## Wrong attempt: a term-by-term cusp condition

**This attempt is wrong, and so is its result (3).** I want the constraints under which the three-body Jastrow term

$$f=t(r_i)\,t(r_j)\sum_{lmn}\gamma_{lmn}\,r_i^l\,r_j^m\,r_{ij}^n$$

adds no cusp. Here $\mathbf r_i,\mathbf r_j$ are electron positions measured from the nucleus, the sum is a polynomial, and $t(r)=(r-L)^C$ for $r<L$ and zero beyond, with integer $C\ge2$. Exchange symmetry requires $\gamma_{lmn}=\gamma_{mln}$. I take the wavefunction multiplying $e^f$ to carry the Kato cusps already. In atomic units the local energy contains $-\tfrac12\nabla_i^2f$, where

$$\nabla_i^2f=\frac{2}{r_i}\frac{\partial f}{\partial r_i}+\frac{2}{r_{ij}}\frac{\partial f}{\partial r_{ij}}+\text{bounded terms},$$

so each derivative must vanish where its denominator does.

At $r_{ij}=0$ I have $r_i=r_j=r$ and $\partial f/\partial r_{ij}=t(r)^2\sum_{lm}\gamma_{lm1}r^{l+m}$, hence

$$\sum_{l+m=k}\gamma_{lm1}=0\quad\text{for every }k.\tag{1}$$

At $r_i=0$,

$$\frac{\partial f}{\partial r_i}=(-L)^{C-1}t(r_j)\sum_{mn}\left(C\gamma_{0mn}-L\gamma_{1mn}\right)r_j^m\,r_{ij}^n.\tag{2}$$

I set each coefficient to zero and conclude that a cusp-free $f$ requires

$$C\gamma_{0mn}-L\gamma_{1mn}=0\quad\text{for every }m,n.\qquad\textbf{(wrong)}\tag{3}$$

## The symptom

I try

$$h=t(r_i)\,t(r_j)\,\mathbf r_i\cdot\mathbf r_j=\tfrac12t(r_i)\,t(r_j)\left(r_i^2+r_j^2-r_{ij}^2\right).$$

Its coefficients $\gamma_{200}=\gamma_{020}=\tfrac12$ and $\gamma_{002}=-\tfrac12$ violate (3), giving $C/2$ at $(m,n)=(2,0)$ and $-C/2$ at $(0,2)$. The local energy should therefore diverge at the nucleus. But direct differentiation gives

$$\nabla_i^2h=t(r_j)\,\mathbf r_i\cdot\mathbf r_j\left[t''(r_i)+\frac{4t'(r_i)}{r_i}\right],$$

which stays bounded as $r_i\to0$. My rule rejects a cusp-free function.

## The faulty line

Going from (2) to (3), I treated $r_j$ and $r_{ij}$ as independent. The triangle inequality $|r_{ij}-r_j|\le r_i$ forces $r_{ij}\to r_j$ when electron $i$ reaches the nucleus.

## The mended derivation

With $r_{ij}=r_j=r$, monomials of equal $m+n$ merge, and (2) becomes

$$\frac{\partial f}{\partial r_i}=(-L)^{C-1}t(r)\sum_k r^k\sum_{m+n=k}\left(C\gamma_{0mn}-L\gamma_{1mn}\right).$$

This vanishes for all $0<r<L$ if and only if

$$\boxed{\sum_{m+n=k}\left(C\gamma_{0mn}-L\gamma_{1mn}\right)=0\quad\text{for every }k.}\tag{4}$$

Exchange symmetry covers electron $j$, and (1) stands. For $h$, the two offending terms cancel at $k=2$. Since (3) implies (4), the slip creates no divergence; it removes variational freedom.

## Size of the error at a proton

I model a proton centre in solid molecular hydrogen with assumed values $C$ = 3 and $L$ = 3 $a_0$, where $a_0$ is the Bohr radius, and powers $l,m,n\le2$. Symmetry leaves 18 coefficients.

Condition (1) gives five equations on disjoint sets of coefficients. Condition (4) gives five more, each containing a coefficient absent from all the others: $\gamma_{000},\gamma_{110},\gamma_{020},\gamma_{112},\gamma_{022}$. The ten are thus independent, leaving 8 free parameters.

Rule (3) instead restricts the polynomial in each electron–proton distance to combinations of $p(r)=1+Cr/L$ and $r^2$. Because $p^2$, $pr^2$ and $r^4$ are linearly independent, (1) then removes every $n=1$ term. The surviving functions $g_\alpha$ are

$$t(r_i)t(r_j)\times\left\{p(r_i)p(r_j),\;p(r_i)r_j^2+r_i^2p(r_j),\;r_i^2r_j^2\right\}\times\left\{1,\;r_{ij}^2\right\}.$$

That leaves 6 parameters, a loss of 25%.

To measure the missing shape, I fit $h$ by least squares with the $g_\alpha$, averaging over two independent electrons with an assumed density proportional to $e^{-2r/a_0}$. With $G_{\alpha\beta}=\langle g_\alpha g_\beta\rangle$ and $b_\alpha=\langle g_\alpha h\rangle$, the relative root-mean-square residual is

$$\varepsilon=\sqrt{1-\frac{b^{\mathsf T}G^{-1}b}{\langle h^2\rangle}}.$$

In this model the wrong rule leaves $\varepsilon$ = 11%. Under (4), $h$ is itself admissible and the residual is zero.

The figure compares $h$ with its best fit under rule (3) as electron $i$ moves along the axis through the proton and electron $j$, with $r_j=a_0$, $C$ = 3 and $L$ = 3 $a_0$ held fixed. Both curves pass through the proton without a kink, so $h$ is as free of a cusp as the functions that (3) allows. The gap between them is the part of $h$ that the fit misses along this line.

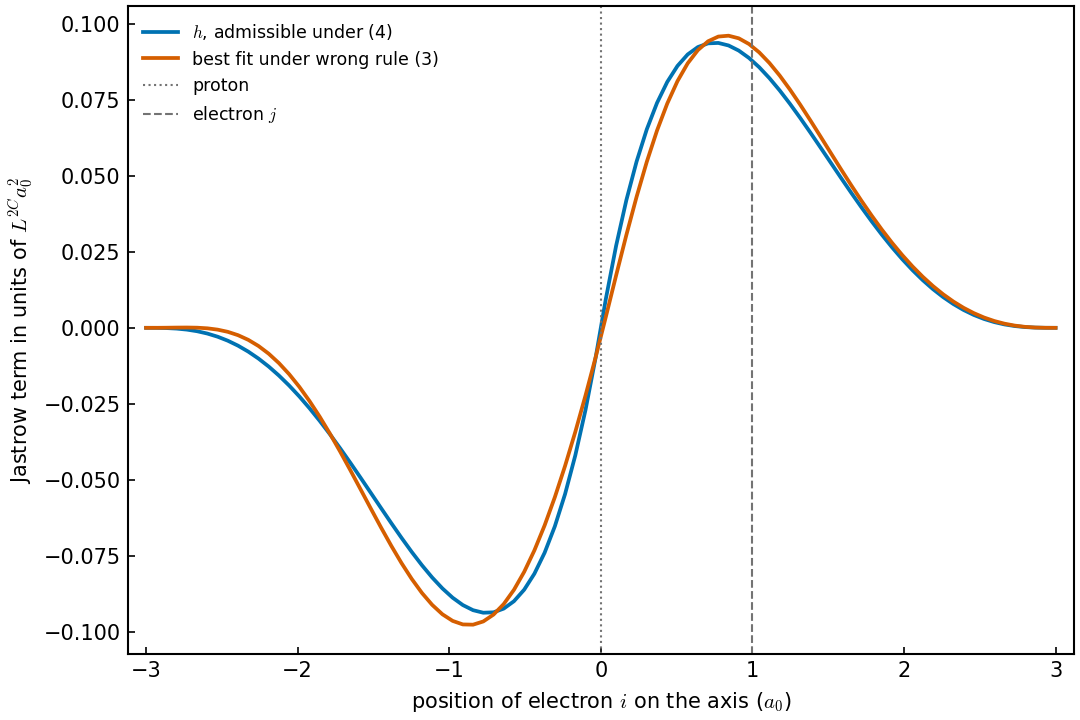

